Appendix A. Finite sphere volume as a correction to the Boltzmann–Grad limit

A.1 Model and hierarchy

Take N identical classical hard spheres of mass m and diameter σ in a periodic cube of side L and volume V = L³. They collide elastically and have no rotation, internal states or external forces. The reduced density fₛ of s positions and velocities is symmetric in the spheres, is normalised to N!/(N − s)!, and vanishes when two centres are closer than σ. We write f for f₁, n = ∫ f dv for the number density and k for Boltzmann's constant. Two vectors written side by side form a dyadic product, and I is the unit tensor.

For a sphere of velocity v and a partner of velocity w, let e be the unit vector from the first centre to the second, g = v − w and u = g·e. A pair in contact is incoming if u > 0, and the collision gives it the velocities

v′ = v − u e,   w′ = w + u e.   (A1)

At fixed e this map preserves the measure dv dw, reverses u and is its own inverse. We write u₊ for the larger of u and 0, and dΩ for the element of solid angle of e.

The N-sphere density has the same value just before and just after a collision, so each outgoing contact configuration can be replaced by the incoming one that produced it. The BBGKY hierarchy then reads

(∂ₜ + Σᵢ vᵢ·∇ᵢ) fₛ = Σᵢ Cᵢ fₛ₊₁,   (A2)

with collisions among the s spheres imposed as boundary conditions. Displaying the arguments (x, v) of sphere i and those of the added partner, and suppressing the rest,

Cᵢ fₛ₊₁ = σ² ∫ dw dΩ u₊ [fₛ₊₁(x, v′; x − σe, w′) − fₛ₊₁(x, v; x + σe, w)].   (A3)

The gain term is incoming like the loss term, because its partner lies in the direction −e and (v′ − w′)·(−e) = u.

In a uniform Maxwellian gas at temperature T with independent velocities, u at fixed e is Gaussian with mean zero and variance 2kT/m. Hence

⟨u₊⟩ = √(kT/(πm)),   ⟨u₊²⟩ = kT/m.   (A4)

With f₂ replaced by a product, the loss term gives the collision frequency ν₀ of one sphere. Dividing the mean speed √(8kT/(πm)) by ν₀ gives the mean free path ℓ:

ν₀ = 4nσ² √(πkT/m),   ℓ = 1/(√2 π nσ²).   (A5)

A.2 Where the assumption of vanishing volume enters

In terms of Fₛ = fₛ/Nˢ, the collision term of (A2) carries the factor Nσ². The Boltzmann–Grad limit takes N → ∞ and σ → 0 with Nσ² and L fixed, so that ℓ stays finite. Define b = 2πσ³/3 and ε = bn, which is four times the fraction of space filled by the spheres. For a uniform gas,

ε = (√2/3) σ/ℓ = (2π/3) (Nσ²/L²)^(3/2) / √N.   (A6)

The limit therefore sets ε to zero. This is the assumption to be examined, and by (A6) it is equivalent to σ/ℓ → 0.

Integrating (A2) along the motion of the s spheres and iterating produces a series of collision trees. In each tree the spheres are followed backward in time and partners are attached one at a time. The assumption is used in two places: a partner is attached at the centre of its parent instead of a distance σ away, and it is no longer forbidden to overlap a third sphere. If recollisions among the spheres of a tree are removed as well, the series becomes that of the Boltzmann hierarchy, which is (A2) for freely moving points with ±σe deleted from (A3). By the product rule, that hierarchy is solved by products of a function f obeying the Boltzmann equation

(∂ₜ + v·∇) f = σ² ∫ dw dΩ u₊ [f(x, v′) f(x, w′) − f(x, v) f(x, w)].   (A7)

Lanford's theorem justifies these replacements under two conditions. The initial fₛ must be bounded, for all s and N, by a constant times a product of s Maxwellians of fixed temperature and of density proportional to N/V. The initial Fₛ must converge, uniformly on compact sets with distinct positions, to products of one continuous function. The tree series then converges uniformly in N for a fraction of the mean free time of the bounding Maxwellian gas. During that time the Fₛ tend almost everywhere to products of the correspondingly normalised solution of (A7), which is the propagation of chaos.

A.3 Momentum balance at finite diameter

Now keep ε finite, and assume that f₂ is differentiable in position along the contact configurations and has finite second velocity moments. Let U be the local mean velocity, and define the kinetic pressure tensor K, the temperature T and the traceless part Π by

K = m ∫ (v − U)(v − U) f dv = nkT I + Π.

Multiplying the s = 1 member of (A2) by mv and integrating over v gives

∂ₜ(mnU) + ∇·(mnUU + K) = R,   R = m ∫ v C₁f₂ dv.   (A8)

In the gain term of R, take (v′, w′, −e) as the integration variables. This leaves u and the measure unchanged, gives f₂ the arguments it has in the loss term, and turns the weight v into v′. Since v′ − v = −ue,

R = −mσ² ∫ dv dw dΩ u₊² e G(x),   G(x) = f₂(x, v; x + σe, w).   (A9)

Next exchange v with w and reverse e. Again u is unchanged, the factor e changes sign, and the symmetry of f₂ turns G(x) into G(x − σe). The mean of the two forms of R is

R = −(mσ²/2) ∫ dv dw dΩ u₊² e [G(x) − G(x − σe)].   (A10)

If the displacement σe is deleted, as it is in (A7), the bracket vanishes. The pressure tensor is then K, and the scalar pressure, one third of its trace, is nkT for any f. The ideal-gas equation of state thus follows from placing both colliding spheres at one point, whatever the collision frequency.

At finite σ the bracket is a derivative,

G(x) − G(x − σe) = σ e·∇ ∫₀¹ G(x − λσe) dλ.

Therefore R = −∇·Q, with the collisional pressure tensor

Q = (mσ³/2) ∫₀¹ dλ ∫ dv dw dΩ u₊² ee f₂(x − λσe, v; x + (1 − λ)σe, w).   (A11)

The balance determines Q up to a divergence-free tensor, and (A11) adopts the convention that the exchanged momentum travels along the segment joining the two centres. The total pressure tensor is P = K + Q. No factorisation of f₂ has been used in (A8)–(A11).

A.4 The first correction

Because Q carries the explicit factor σ³, its leading term follows from f₂ at zeroth order in ε. We adopt two premises. First, replacing f₂ by the product of two one-sphere densities in (A11) makes a relative error that vanishes with ε. This is chaos on incoming contact configurations; it is a separate premise because those configurations have measure zero and are not covered by convergence almost everywhere. Second, f varies over lengths of order ℓ or greater. Moving both positions to x then makes a relative error of order σ/ℓ, which is of order ε by (A6).

The angular integral can now be done at fixed g. Take the polar axis along g and let c be the cosine of the polar angle. The component of ∫ u₊² ee dΩ along g is 2πg² ∫₀¹ c⁴ dc = 2πg²/5. Each transverse diagonal component is πg² ∫₀¹ c²(1 − c²) dc = 2πg²/15, and the off-diagonal components vanish by axial symmetry. Thus

∫ u₊² ee dΩ = (2π/15)(g² I + 2gg).   (A12)

Write g = (v − U) − (w − U). The cross terms integrate to zero, so (m/2) ∫ gg f(x, v) f(x, w) dv dw = nK. Inserting this and (A12) in (A11) gives

Q = (4π/15) nσ³ [K + (tr K) I/2] = ε [nkT I + (2/5) Π].   (A13)

To first order in ε, the pressure tensor and the scalar pressure p are therefore

P = (1 + ε) nkT I + (1 + 2ε/5) Π,   p = nkT (1 + ε).   (A14)

Here n, T and Π are the moments of the f present at that place and time, which need not be Maxwellian. At given f, collisional transfer raises the scalar pressure by the fraction ε and the traceless stress by the fraction 2ε/5.

A.5 Size of the terms left out

The displacement dropped in passing to (A13) can be restored for a locally Maxwellian product with uniform n and T and an isotropic expansion of rate θ = ∇·U. The mean velocities at the two centres then differ by σθ/3 along e, so u has mean −σθ/3. The derivative of ⟨u₊²⟩ with respect to this mean is 2⟨u₊⟩. To first order in θ, (A4), (A5) and (A11) give

Q = ε nkT [1 − (4/π) ε θ/ν₀] I.   (A15)

For expansion rates up to the collision frequency, the restored displacement thus changes the pressure at order ε².

The second use of the assumption, the neglect of overlap with a third sphere, can be evaluated in canonical equilibrium at large N. There the velocities are Maxwellian and independent of the positions, and at contact f₂ equals the product of the one-sphere densities times a factor χ. Each sphere bars other centres from a ball of radius σ and volume 2b. Two spheres at a distance r ≤ 2σ bar the volume 4b − W(r), where W is the lens common to the two balls. Adding its two caps, with z running from r/2 to σ,

W(r) = 2π ∫ (σ² − z²) dz = (π/12)(4σ + r)(2σ − r)².   (A16)

For r ≥ σ the pair density is proportional to the probability that the other centres leave the barred region empty. To first order in n this probability is 1 − n[4b − W(r)]. Dividing by its value at large separation, where W = 0, leaves 1 + nW(r). Since W(σ) = 5πσ³/12 = 5b/8,

χ = 1 + 5ε/8 + O(ε²).   (A17)

The factor χ multiplies both Q and the loss term of (A3), so the equilibrium pressure and collision frequency are

p = nkT [1 + ε + (5/8)ε² + O(ε³)],   ν = χν₀.   (A18)

Overlap with a third sphere therefore changes the collision frequency at first order and the pressure at second order. Mayer's cluster expansion gives the same two pressure coefficients: the second virial coefficient is half the barred volume, b, and the third is one third of the integral of W over the ball r < σ, which is 5b²/8.

At finite N, the normalisation N(N − 1) of f₂ multiplies the leading term of Q by 1 − 1/N and so lowers p by εnkT/N. By (A6), the relative pressure corrections ε, ε² and ε/N fall as N^(−1/2), N^(−1) and N^(−3/2) along the Boltzmann–Grad sequence.

When p and T are prescribed, define n₀ = p/(kT) and ε₀ = bn₀. Inverting (A18), and using the proportionality of ν₀ to n, gives to first order

n = n₀ (1 − ε₀),   ν = ν₀(n₀) (1 − 3ε₀/8).   (A19)

The lower density outweighs the contact factor, so the collision frequency at given pressure is reduced.

A.6 Hydrogen at 1 Pa

Represent H₂ in the interior of a vacuum chamber by this model, with p = 1 Pa, T = 300 K and m = 2.016 amu. Take an assumed diameter σ = 0.3 nm and an assumed cube side L = 0.3 m. The following values belong to this classical hard-sphere model, with ℓ and ν₀ evaluated at n₀.

Density n₀: 2.41 × 10²⁰ m⁻³
Number of spheres N = n₀V: 6.52 × 10¹⁸
Mean free path ℓ: 10.4 mm
Mean free time 1/ν₀: 5.84 × 10⁻⁶ s
Second virial coefficient b: 5.65 × 10⁻²⁹ m³
Correction parameter ε₀: 1.37 × 10⁻⁸

The ratio L/ℓ, which the limit holds fixed, is 29.0. The ratio σ/ℓ, which it sends to zero, is 2.90 × 10⁻⁸. The equilibrium results (A18) and (A19) are not restricted to a fraction of the mean free time, because the canonical distribution is stationary. Away from equilibrium, (A14) holds for as long as the two premises of Section A.4 do.

Collisional transfer, ε, is the largest of the three relative corrections to the equilibrium pressure and the slowest to vanish, falling as N^(−1/2) against N^(−1) for the overlap term 5ε²/8 and N^(−3/2) for the finite-N term ε/N. The figure shows their magnitudes along the Boltzmann–Grad sequence that keeps the assumed side L = 0.3 m and the ratio L/ℓ = 29.0 fixed, so that σ shrinks as N grows. The vertical line marks the hydrogen example, N = 6.52 × 10¹⁸, where σ has the assumed value of 0.3 nm.

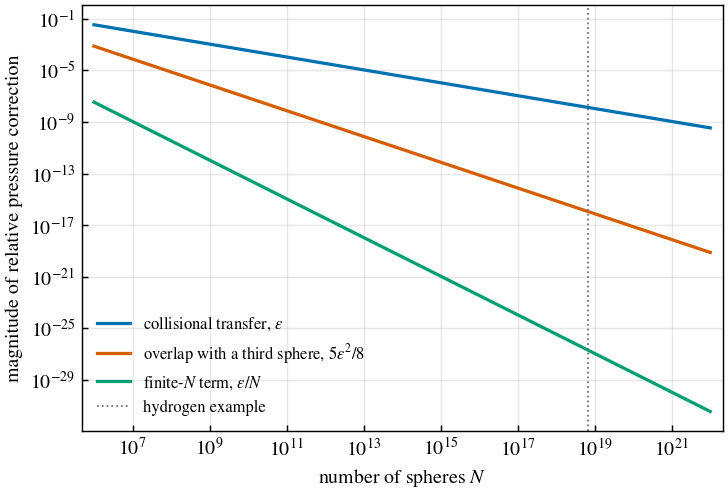

Collisional transfer supplies ε₀p = 1.37 × 10⁻⁸ Pa of the total pressure. The density lies below the ideal-gas value by the fraction 1.37 × 10⁻⁸, and the collision frequency lies below ν₀(n₀) by the fraction 5.12 × 10⁻⁹. At given f, a traceless stress is raised by the fraction 5.46 × 10⁻⁹. The second-order term of (A18) contributes 1.16 × 10⁻¹⁶ Pa, and the finite-N term is smaller still, with magnitude 2.09 × 10⁻²⁷ Pa.

Since ε₀ is proportional to σ³p/T, the correction grows linearly with pressure and as the cube of the assumed diameter. At the same temperature, (A18) puts ε = 0.01 at a pressure of 7.4 × 10⁵ Pa. At 1 Pa, setting Nσ³ to zero changes the equation of state of the model by a relative amount of 1.4 × 10⁻⁸.